# Hard-wall cones in a sphere: from the narrow cone to the needle

**Conventions.** A particle of isotropic effective mass $m_*$ moves freely in the region $0<r<R$, $0\le\theta<\theta_0$, where $(r,\theta,\varphi)$ are spherical coordinates and $0<\theta_0<\pi$. The wave function vanishes on the cone $\theta=\theta_0$ and on the cap $r=R$. Energies are measured from the floor of the well, and angles are in radians. The azimuthal factor is $e^{\pm im\varphi}$ with $m=0,1,2,\dots$. The symbol $j_{\mu,n}$ denotes the $n$th positive zero of the Bessel function $J_\mu$.

## Problem 1. Two quantization conditions

Separate the Schrödinger equation and find the conditions that fix the energy.

**Solution.** Put $\psi=f(r)\,\Theta(\theta)\,e^{\pm im\varphi}$ and $E=\hbar^2k^2/(2m_*)$. With the separation constant written as $\nu(\nu+1)$, the angular equation is

$$\Theta''+\cot\theta\,\Theta'+\left[\nu(\nu+1)-\frac{m^2}{\sin^2\theta}\right]\Theta=0 .$$

Multiplying by $\Theta\sin\theta$ and integrating by parts gives

$$\nu(\nu+1)=\frac{\int_0^{\theta_0}\left(\Theta'^2+m^2\Theta^2/\sin^2\theta\right)\sin\theta\,d\theta}{\int_0^{\theta_0}\Theta^2\sin\theta\,d\theta}>0 ,$$

so we may take $\nu>0$. The wall at $\theta_0$ replaces the condition of regularity at $\theta=\pi$, so $\nu$ need not be an integer.

Finite kinetic energy requires the solution that is regular on the axis $\theta=0$. It is $\Theta=\tan^m(\theta/2)\,S_m(\nu,\theta)$ with

$$S_m=1+\sum_{k=1}^{\infty}\frac{(-1)^k\,m!}{k!\,(k+m)!}\left\{\prod_{i=1}^{k}\left[\left(\nu+\tfrac12\right)^2-\left(i-\tfrac12\right)^2\right]\right\}\sin^{2k}\frac{\theta}{2} .$$

This $\Theta$ is $m!$ times the Ferrers function $P_\nu^{-m}(\cos\theta)$. The first condition is therefore

$$P_\nu^{-m}(\cos\theta_0)=0 .$$

For non-integer $\nu$ the function $P_\nu^{m}$ is a nonzero multiple of $P_\nu^{-m}$, so the condition may also be written $P_\nu^m(\cos\theta_0)=0$. The form with $-m$ avoids the false roots at integers $\nu<m$, where $P_\nu^m$ vanishes identically.

The radial solutions behave as $r^{\nu}$ or $r^{-\nu-1}$ near the apex. The second has infinite kinetic energy for every $\nu>0$, which leaves $f\propto r^{-1/2}J_{\nu+1/2}(kr)$. The cap then gives the second condition,

$$J_{\nu+1/2}(kR)=0,\qquad E=\frac{\hbar^2 j_{\nu+1/2,n}^2}{2m_*R^2} .$$

The quotient above grows with $m$ for any fixed trial function, so the smallest $\nu$ belongs to $m=0$. The centrifugal term $\nu(\nu+1)/r^2$ grows with $\nu$, so this smallest $\nu$ also gives the ground state.

## Problem 2. The hemisphere

Find the allowed degrees for $\theta_0=\pi/2$ and the ground level.

**Solution.** Continue $\Theta$ as an odd function across the equatorial plane. The result solves the angular equation on the whole sphere and is regular at both poles, so $\nu$ is an integer $\ell\ge m$. Reflection in the equatorial plane multiplies a spherical harmonic by $(-1)^{\ell-m}$. Odd functions therefore require $\ell-m$ odd:

$$\nu=m+1,\;m+3,\;m+5,\dots$$

The smallest degree is $\nu=1$, with $m=0$ and $\Theta=\cos\theta$. The radial condition $J_{3/2}(kR)=0$ is equivalent to $\tan(kR)=kR$, whose first positive root is $kR=$ 4.4934. The full sphere has $\nu=0$ and $kR=\pi$ in its ground state. The hemisphere's ground level is thus 2.05 times that of the full sphere of the same radius.

## Problem 3. The narrow cone

Find $\nu$ to leading order as $\theta_0\to0$, for fixed $m$ and a fixed number $s$ of the angular root.

**Solution.** Hold $x=(\nu+\tfrac12)\theta_0$ fixed while $\theta_0\to0$. Each factor in the product of $S_m$, taken with one factor $\sin^2(\theta_0/2)$, tends to $x^2/4$. The ratio of term $k+1$ to term $k$ is bounded in magnitude by $x^2/[4(k+1)^2]+\theta_0^2/4$, so the limit may be taken term by term:

$$S_m\to\sum_{k=0}^{\infty}\frac{(-1)^k\,m!}{k!\,(k+m)!}\left(\frac{x}{2}\right)^{2k}=m!\left(\frac{2}{x}\right)^mJ_m(x) .$$

The wall condition becomes $J_m(x)=0$, and hence

$$\nu+\tfrac12\simeq\frac{j_{m,s}}{\theta_0} .$$

For a half-angle of 0.2 rad and $s=1$, the roots of the full series compare with this formula as follows.

| $m$ | $j_{m,1}/\theta_0$ | $\nu+\tfrac12$ from $S_m=0$ |
|---|---|---|
| 0 | 12.024 | 12.021 |
| 1 | 19.159 | 19.165 |

In both rows the two values agree within a tenth of a percent.

The energy has a simple lower bound. Since $r<R$, the centrifugal term exceeds $\nu(\nu+1)/R^2$ throughout the region, so $k^2>\nu(\nu+1)/R^2$. To leading order the right-hand side is $j_{m,s}^2/(R\theta_0)^2$, which is the squared wave number of a hard-wall disc of radius $R\theta_0$.

## Problem 4. The needle

Let $\theta_0=\pi-\delta$ with $\delta\to0$, so that the excluded region is a thin needle around the negative $z$ axis. Find the smallest $\nu$.

**Solution.** The smallest degree has $m=0$. Put $z=\sin^2(\theta_0/2)=\cos^2(\delta/2)$. Pairing the factors of the product turns the series into

$$P_\nu(\cos\theta_0)=1-\nu\sum_{k=1}^{\infty}\frac{z^k}{k}\left(1+\frac{\nu}{k}\right)\prod_{i=1}^{k-1}\left(1-\frac{\nu^2}{i^2}\right).$$

The leading sum is a logarithm:

$$\Lambda=\sum_{k=1}^\infty\frac{z^k}{k}=-\ln(1-z)=2\ln\frac{1}{\sin(\delta/2)} .$$

For $0<\nu\le\tfrac12$ the product lies between $1-\pi^2\nu^2/6$ and $1$, because $\sum_i 1/i^2=\pi^2/6$. Therefore

$$P_\nu(\cos\theta_0)=1-\nu\Lambda+\varepsilon,\qquad |\varepsilon|\le\frac{\pi^2}{6}\left(\nu^2+\nu^3\Lambda\right).$$

Set $\nu=c/\Lambda$ with $c$ in a fixed bounded interval. As $\delta\to0$, $\Lambda$ grows without bound, $\varepsilon$ tends to zero and $P_\nu$ tends to $1-c$. The smallest root thus has $\nu\Lambda\to1$. With $\sin(\delta/2)\simeq\delta/2$ this becomes

$$\nu\simeq\frac{1}{2\ln(2/\delta)}=\frac{1}{2\ln[2/(\pi-\theta_0)]} .$$

The degree tends to the full-sphere value $\nu=0$, but only as an inverse logarithm of the needle angle.

The step from $P_\nu(\cos\theta_0)=0$ to $\nu\simeq1/[2\ln(2/\delta)]$ is illustrated by plotting the smallest root for $m=0$ and the needle formula against $\delta$, on a logarithmic axis. The formula lies visibly above the root for a wide needle, and the two curves merge as the needle thins. Even at the smallest angles shown, the degree is still clearly above zero.

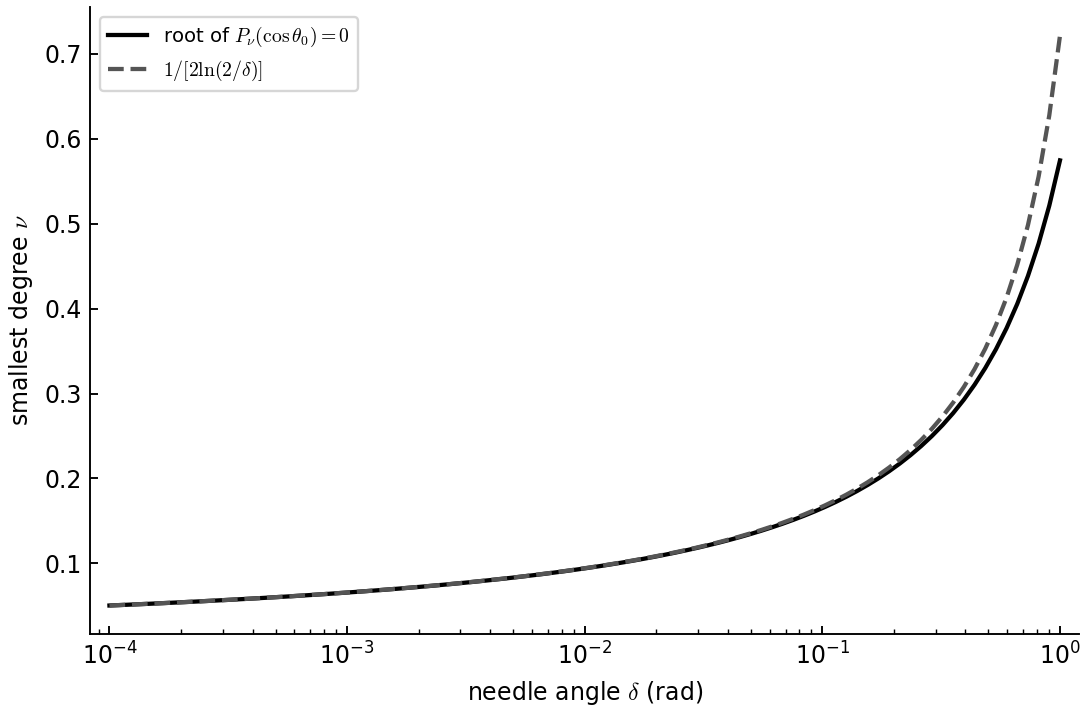

## Problem 5. From a small degree to an energy shift

Find the ground level to first order in $\nu$.

**Solution.** Let $u=rf$. For degree $\nu$ and for the full sphere the radial equations are

$$u_\nu''+\left[k^2-\frac{\nu(\nu+1)}{r^2}\right]u_\nu=0,\qquad u_0''+k_0^2u_0=0,$$

with $k_0=\pi/R$ and $u_0=\sin(\pi r/R)$. Both functions vanish at $r=0$ and $r=R$. Multiply the first equation by $u_0$ and the second by $u_\nu$, subtract, and integrate:

$$(k^2-k_0^2)\int_0^R u_0u_\nu\,dr=\nu(\nu+1)\int_0^R\frac{u_0u_\nu}{r^2}\,dr .$$

As $\nu\to0$, $u_\nu\to u_0$ with suitable normalization. The integral on the left becomes $R/2$. The one on the right becomes

$$\int_0^R\frac{\sin^2(\pi r/R)}{r^2}\,dr=\frac{\pi}{R}\int_0^\pi\frac{\sin^2t}{t^2}\,dt=\frac{\pi}{R}\,\mathrm{Si}(2\pi),$$

where the last step is an integration by parts and $\mathrm{Si}(y)=\int_0^y(\sin t/t)\,dt$. With $E_0=\hbar^2\pi^2/(2m_*R^2)$ the relative shift is

$$\frac{E-E_0}{E_0}\simeq\frac{2\,\mathrm{Si}(2\pi)}{\pi}\,\nu .$$

The coefficient $2\,\mathrm{Si}(2\pi)/\pi$ equals 0.903. Inserting the needle degree gives

$$\frac{E-E_0}{E_0}\simeq\frac{\mathrm{Si}(2\pi)}{\pi\ln(2/\delta)} .$$

## Problem 6. A dot pierced by a line defect

A model spherical semiconductor dot has an assumed radius $R=$ 5 nm and an assumed effective mass of 0.1 free-electron masses. A thin line defect runs from the surface to the centre and repels the electron completely. Model it as a hard-wall needle with its apex at the centre and an assumed radius $a=$ 0.25 nm at the surface. Find the ground-level shift.

**Solution.** *Angle.* The rim of the needle lies at $r=R$ and at distance $a$ from the axis, so $\sin\delta=a/R$ and $\delta=$ 0.0500 rad.

*Degree.* The needle formula gives $\nu\simeq$ 0.136. To check it, use the Mehler–Dirichlet integral, which the substitution $\sin\tau=\sin(\theta_0/2)\sin\phi$ brings to the form

$$P_\nu(\cos\theta_0)=\frac{2}{\pi}\int_0^{\pi/2}\frac{\cos[(2\nu+1)\tau]}{\cos\tau}\,d\phi .$$

For $0\le\nu\le\tfrac12$ the argument of the cosine stays between $0$ and $\pi$, so the integral decreases as $\nu$ grows and has at most one root there. Numerically it is negative at the estimated degree and positive at a degree 1 percent lower. The root lies between these two values.

*Energy.* The intact dot has $E_0=$ 150 meV. The first-order formula gives a relative shift of 0.122, or 18.4 meV. Solving $J_{\nu+1/2}(kR)=0$ at the two bracketing degrees places the model's shift between 18.62 and 18.81 meV. The first-order result agrees with both ends within 5 percent.

*Volume against shift.* The needle removes the fraction $(1-\cos\delta)/2=$ 6.25 × 10⁻⁴ of the dot's volume. The relative level shift is more than a hundred times larger than this fraction.

*Effect of thinning.* Halving the first-order shift requires doubling $\ln(2/\delta)$, which means replacing $\delta$ by $\delta^2/2$. The needle angle must shrink by the factor $2/\delta=$ 40.0.

*A defect of constant radius.* A hard-wall cylinder of radius $a$ along the same line, from the surface to the centre, contains the needle. Removing more of a hard-wall region cannot lower its ground level. The needle model's ground level is therefore a lower bound for the dot with the cylindrical defect.